# Franz two-band dispersion and the tunnelling exponent

## Result and conventions

An electron enters an insulating film from an electrode at $x=0$ and tunnels towards $+x$.

- $q>0$ is the elementary charge and $F>0$ the magnitude of a uniform field whose force on an electron points to $+x$.
- $E_g$ is the gap of the film. $\phi$ is the depth of the electron's energy below the conduction edge at $x=0$, with $0<\phi<E_g$.
- $\varepsilon(x)=\phi-qFx$ is the depth below the local conduction edge. The electron leaves the gap at $x_t=\phi/(qF)$, where $\varepsilon=0$.
- $m$ is the effective mass at the conduction edge. $\kappa>0$ is the decay constant of the amplitude, $\psi\propto e^{-\kappa x}$ at fixed $\varepsilon$.
- $T$ is the transmission probability. $B$ is the part of $-\ln T$ proportional to $1/F$ as $F\to0$. Prefactors of $T$ are not part of $B$.

**Dispersion:**

$$\frac{\hbar^2\kappa^2}{2m}=\varepsilon\left(1-\frac{\varepsilon}{E_g}\right),\qquad \kappa_{\max}=\frac{1}{\hbar}\sqrt{\frac{mE_g}{2}}\ \text{ at }\ \varepsilon=\frac{E_g}{2}.$$

**Exponent**, with $u=\phi/E_g$:

$$B=\frac{2\sqrt{2m}}{q\hbar F}\int_0^{\phi}\sqrt{\varepsilon\left(1-\frac{\varepsilon}{E_g}\right)}\,d\varepsilon=\frac{\sqrt{2m}\,E_g^{3/2}}{2q\hbar F}\left[\arcsin\sqrt u-(1-2u)\sqrt{u(1-u)}\right].$$

**First order in $\phi/E_g$:**

$$B\simeq B_{\rm par}\left(1-\frac{3\phi}{10E_g}\right),\qquad B_{\rm par}=\frac{4\sqrt{2m}\,\phi^{3/2}}{3q\hbar F}.$$

$B_{\rm par}$ is the value for a single parabolic band, $\hbar^2\kappa^2/(2m)=\varepsilon$.

## Route 1: envelope equations and an expansion in the field

### Dispersion

Take two envelope functions, $f$ for the conduction band and $g$ for the valence band, coupled linearly in the momentum $p=-i\hbar\,d/dx$. Measured from the electron's energy, the band edges lie at $\varepsilon$ and $\varepsilon-E_g$:

$$\begin{pmatrix}\varepsilon & vp\\ vp & \varepsilon-E_g\end{pmatrix}\begin{pmatrix}f\\ g\end{pmatrix}=0 .$$

The velocity $v$ is fixed by the mass. At fixed $\varepsilon$ a plane wave $e^{ikx}$ requires

$$\varepsilon(\varepsilon-E_g)=\hbar^2v^2k^2 .$$

At a small energy $E=-\varepsilon$ above the conduction edge this reads $E(E+E_g)=\hbar^2v^2k^2$, so $E\simeq\hbar^2v^2k^2/E_g$. Equating this to $\hbar^2k^2/(2m)$ gives

$$v^2=\frac{E_g}{2m}.$$

Inside the gap $0<\varepsilon<E_g$, so $k^2<0$. Put $k=i\kappa$:

$$\hbar^2v^2\kappa^2=\varepsilon(E_g-\varepsilon)\quad\Longrightarrow\quad\frac{\hbar^2\kappa^2}{2m}=\varepsilon\left(1-\frac{\varepsilon}{E_g}\right).$$

The right side has zero slope at $\varepsilon=E_g/2$, where it equals $E_g/4$. This gives $\kappa_{\max}$.

### Field

Now $\varepsilon$ varies with $x$. Use it as the coordinate: $d/dx=-qF\,d/d\varepsilon$, hence $p=i\hbar qF\,d/d\varepsilon$. Write

$$\begin{pmatrix}f\\ g\end{pmatrix}=\chi(\varepsilon)\,e^{-S(\varepsilon)/(qF)},\qquad S(\varepsilon)=\int_\varepsilon^{\phi}\kappa(\varepsilon')\,d\varepsilon' .$$

Since $dS/d\varepsilon=-\kappa$, the equations become

$$\left[M+i\hbar v\,qF\,\sigma_x\frac{d}{d\varepsilon}\right]\chi=0,\qquad M=\begin{pmatrix}\varepsilon & i\hbar v\kappa\\ i\hbar v\kappa & \varepsilon-E_g\end{pmatrix},\qquad \sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix}.$$

Expand $\chi=\chi_0+F\chi_1+\dots$

- **Order $F^0$:** $M\chi_0=0$. This needs $\det M=0$, which is the dispersion above taken at the local depth.
- **Order $F^1$:** $M\chi_1=-i\hbar vq\,\sigma_x\chi_0'$. Multiply from the left by $\chi_0^{T}$. Since $M$ is symmetric, the left side vanishes and $\chi_0^{T}\sigma_x\chi_0'=0$. Hence $f_0g_0$ is constant.

The first row of $M\chi_0=0$ gives $g_0=i\varepsilon f_0/(\hbar v\kappa)$. With $f_0g_0$ constant,

$$f_0\propto\left(\frac{E_g-\varepsilon}{\varepsilon}\right)^{1/4}.$$

This factor does not contain $F$ and is finite for $\delta\le\varepsilon\le\phi$, with $\delta$ any fixed small depth. The strip $0<\varepsilon<\delta$ at the exit contributes to $FB$ an amount of order $\delta^{3/2}$, because $\kappa\propto\sqrt\varepsilon$ there. Let $F\to0$ first and $\delta\to0$ afterwards. The squared amplitude then gives

$$B=\frac{2}{qF}\int_0^{\phi}\kappa\,d\varepsilon .$$

### Integral

Substitute $\varepsilon=E_g\sin^2\theta$, so that $d\varepsilon=2E_g\sin\theta\cos\theta\,d\theta$ and the root is $\sqrt{E_g}\,\sin\theta\cos\theta$. With $\theta_\phi=\arcsin\sqrt u$,

$$\int_0^{\phi}\sqrt{\varepsilon\left(1-\frac{\varepsilon}{E_g}\right)}\,d\varepsilon=2E_g^{3/2}\int_0^{\theta_\phi}\sin^2\theta\cos^2\theta\,d\theta=\frac{E_g^{3/2}}{4}\left[\theta_\phi-\frac{\sin4\theta_\phi}{4}\right].$$

Since $\sin4\theta=4\sin\theta\cos\theta\,(1-2\sin^2\theta)$, the bracket is $\arcsin\sqrt u-(1-2u)\sqrt{u(1-u)}$. Multiplying by $2\sqrt{2m}/(q\hbar F)$ gives the stated $B$.

### First order

Expand the root in the integrand:

$$\int_0^{\phi}\sqrt\varepsilon\left(1-\frac{\varepsilon}{2E_g}\right)d\varepsilon=\frac23\phi^{3/2}-\frac{\phi^{5/2}}{5E_g}=\frac23\phi^{3/2}\left(1-\frac{3\phi}{10E_g}\right).$$

For $0<y<1$, $\sqrt{1-y}<1-y/2$. The first-order formula therefore lies above the full $B$.

## Route 2: transfer matrices on a chain and the area of a circle

### Dispersion

Take a chain of cells of length $a$. Cell $n$ holds a conduction orbital with amplitude $A_n$ and, to its right, a valence orbital with amplitude $B_n$. Nearest neighbours couple with strength $t>0$ and alternating sign, as for an even orbital next to an odd one. With energies measured from that of the electron,

$$\varepsilon_nA_n+t(B_n-B_{n-1})=0,\qquad(\varepsilon_n-E_g)B_n+t(A_n-A_{n+1})=0 .$$

Solve for the next pair of amplitudes:

$$\begin{pmatrix}A_{n+1}\\ B_n\end{pmatrix}=M_n\begin{pmatrix}A_n\\ B_{n-1}\end{pmatrix},\qquad M_n=\begin{pmatrix}1+\dfrac{\varepsilon_n(E_g-\varepsilon_n)}{t^2} & -\dfrac{E_g-\varepsilon_n}{t}\\[2mm] -\dfrac{\varepsilon_n}{t} & 1\end{pmatrix}.$$

Here $\det M_n=1$, so the eigenvalues are a reciprocal pair. In the gap the trace exceeds 2, so they are real, $e^{\pm\kappa a}$. The trace gives $2\cosh\kappa a=2+\varepsilon(E_g-\varepsilon)/t^2$, or

$$4t^2\sinh^2\frac{\kappa a}{2}=\varepsilon(E_g-\varepsilon).$$

For a propagating wave at energy $E=-\varepsilon$ above the edge, $\kappa=ik$ gives $E(E+E_g)=4t^2\sin^2(ka/2)$. For small $k$, $E\simeq t^2a^2k^2/E_g$, so

$$t^2a^2=\frac{\hbar^2E_g}{2m}.$$

Let $a\to0$ at fixed $ta$. Then $4t^2\sinh^2(\kappa a/2)\to t^2a^2\kappa^2$, and

$$\frac{\hbar^2\kappa^2}{2m}=\varepsilon\left(1-\frac{\varepsilon}{E_g}\right).$$

Written as $t^2a^2\kappa^2+(\varepsilon-E_g/2)^2=E_g^2/4$, this is an ellipse in the plane of $\varepsilon$ and $\kappa$. Its top lies at $\varepsilon=E_g/2$ with $\kappa=E_g/(2ta)=\sqrt{mE_g/2}/\hbar$.

### Field

Let $\varepsilon_n=\phi-qFna$, and follow the wave backwards, from the exit to the electrode.

1. Backwards, one eigenvector of each cell grows by $e^{\kappa_na}$ and the other shrinks by the same factor.
2. The outgoing wave carries current. The solution that shrinks backwards can be chosen real and carries none. The growing part is therefore present, and it dominates.
3. Eigenvectors of neighbouring cells differ by an amount of order $qFa$. Each cell therefore multiplies the amplitude by $e^{\kappa_na}$ times $1+O(qFa)$.
4. Between $\varepsilon=\delta$ and $\varepsilon=\phi$ there are $(\phi-\delta)/(qFa)$ cells. The correction factors multiply to a factor that stays bounded as $F\to0$.

The logarithm of the squared amplitude thus grows by $2\sum_n\kappa_na$ plus a bounded term. The depth changes by $qFa$ per cell, so this is a Riemann sum:

$$2\sum_n\kappa_na\;\to\;\frac{2}{qF}\int_\delta^{\phi}\kappa\,d\varepsilon .$$

The strip $0<\varepsilon<\delta$ again contributes to $FB$ an amount of order $\delta^{3/2}$, which vanishes with $\delta$.

### Area

In the limit $a\to0$ put $y=\hbar\kappa\sqrt{E_g/(2m)}=\sqrt{\varepsilon(E_g-\varepsilon)}$. The curve $y(\varepsilon)$ is a semicircle of radius $R=E_g/2$ centred at $\varepsilon=R$. Let $\alpha$ be the angle at the centre between the directions to $\varepsilon=0$ and to the point of the arc above $\varepsilon=\phi$:

$$\cos\alpha=\frac{R-\phi}{R}=1-2u .$$

The area under the arc from $0$ to $\phi$ is a sector minus a triangle:

$$\int_0^{\phi}y\,d\varepsilon=\frac{R^2}{2}\left(\alpha-\sin\alpha\cos\alpha\right)=\frac{E_g^2}{8}\left(\alpha-\sin\alpha\cos\alpha\right).$$

For $\phi>E_g/2$ the cosine is negative and the triangle is added, as the figure requires. Hence

$$B=\frac{\sqrt{2m}\,E_g^{3/2}}{4q\hbar F}\left(\alpha-\sin\alpha\cos\alpha\right).$$

From $u=\sin^2(\alpha/2)$ follow $\alpha=2\arcsin\sqrt u$ and $\sin\alpha=2\sqrt{u(1-u)}$. Inserting them reproduces the arcsine formula.

### First order

For small angles

$$\alpha-\sin\alpha\cos\alpha=\frac23\alpha^3-\frac{2}{15}\alpha^5+\dots,\qquad \alpha=2\sqrt u\left(1+\frac u6+\dots\right).$$

Therefore $\alpha^3=8u^{3/2}(1+u/2+\dots)$ and $\alpha^5=32u^{5/2}+\dots$, so

$$\alpha-\sin\alpha\cos\alpha=\frac{16}{3}u^{3/2}\left(1+\frac u2-\frac{4u}{5}+\dots\right)=\frac{16}{3}u^{3/2}\left(1-\frac{3u}{10}+\dots\right).$$

The prefactor turns the leading term into $B_{\rm par}$.

## Fermi level at midgap: a model oxide

Represent an Al$_2$O$_3$ gate oxide by the two-band model, with an assumed gap of 8 eV and an assumed mass $m=$ 0.4 $m_e$. The numbers below belong to this model. The electron starts at the electrode Fermi level, placed at midgap: $\phi=E_g/2=$ 4.00 eV. The field is 1 V/nm and the film is 6 nm thick.

**Exit.** $x_t=$ 4.00 nm, which is less than the thickness. The electron reaches the conduction band inside the film.

**Decay constant at the electrode.** $\kappa_{\max}=$ 4.58 nm$^{-1}$. The parabolic band gives 6.48 nm$^{-1}$, larger by $\sqrt2$.

The two-band decay constant peaks at midgap and returns to zero at the valence edge, while the parabolic one keeps rising; both are plotted against the local depth $\varepsilon$ for $E_g=$ 8 eV and $m=$ 0.4 $m_e$. The area under each curve from $\varepsilon=0$ to the marked $\phi$, multiplied by $2/(qF)$, is the corresponding exponent.

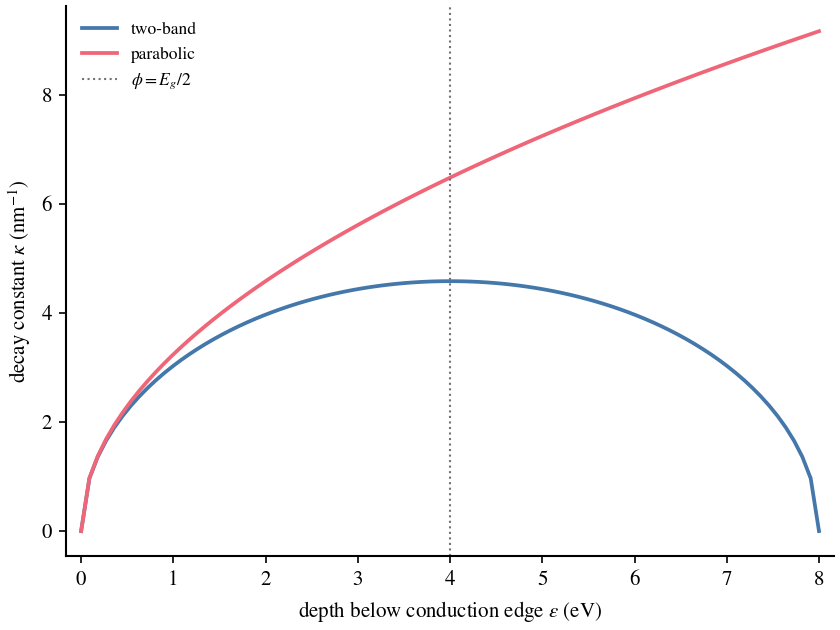

**Exponent.** At $u=1/2$, $\alpha=\pi/2$ and

$$B=\frac{\pi\sqrt{2m}\,E_g^{3/2}}{8q\hbar F},\qquad\frac{B}{B_{\rm par}}=\frac{3\sqrt2\,\pi}{16}.$$

| Formula | Exponent |
|---|---|
| parabolic | 34.6 |
| first order | 29.4 |
| full two-band | 28.8 |

The factor $e^{-B}$ is 321 times its parabolic value.

The ratio to the parabolic exponent depends on $u$ alone:

| $\phi/E_g$ | $B/B_{\rm par}$ | $1-3\phi/(10E_g)$ |
|---|---|---|
| 0.1 | 0.9694 | 0.9700 |
| 0.25 | 0.9213 | 0.9250 |
| 1/2 | 0.8330 | 0.8500 |

**Near midgap.** From the integral, $dB/d\phi=2\kappa(\phi)/(qF)$. Since $\kappa$ is stationary at midgap, the quadratic term in the shift vanishes:

$$B(\phi)=B\!\left(\frac{E_g}{2}\right)+\frac{2\kappa_{\max}}{qF}\left(\phi-\frac{E_g}{2}\right)+O\!\left(\left(\phi-\frac{E_g}{2}\right)^3\right).$$

Raising the Fermi level by 0.1 eV towards the conduction edge lowers $B$ by 0.916.

## What each route assumes

**Both routes**

- Motion in one dimension, with no momentum parallel to the film.
- Two bands with no others coupled in. The dispersion is unchanged by $\varepsilon\to E_g-\varepsilon$, so both edges have a mass of magnitude $m$.
- A uniform field, hence no charge in the film and no image potential.
- $0<\phi<E_g$, and a film thicker than $x_t$.
- The leading term as $F\to0$ at fixed $\phi$, $E_g$ and $m$.

**Route 1 alone**

- Continuous envelopes with a coupling linear in $p$, and no $p^2$ terms on the diagonal.
- An expansion of the amplitude in powers of $F$ away from the exit point.

**Route 2 alone**

- One orbital of each kind per cell, nearest-neighbour coupling, and one potential shared by both orbitals of a cell.
- $\kappa a\to0$. At finite $a$ and given $m$, the chain has $\kappa_a=(2/a)\,\mathrm{arsinh}(\kappa a/2)$, with $\kappa$ the Franz value. This is smaller than $\kappa$. For the model oxide with an assumed cell length of 0.2 nm, $\kappa_a$ at midgap lies 3.2 % below $\kappa_{\max}$.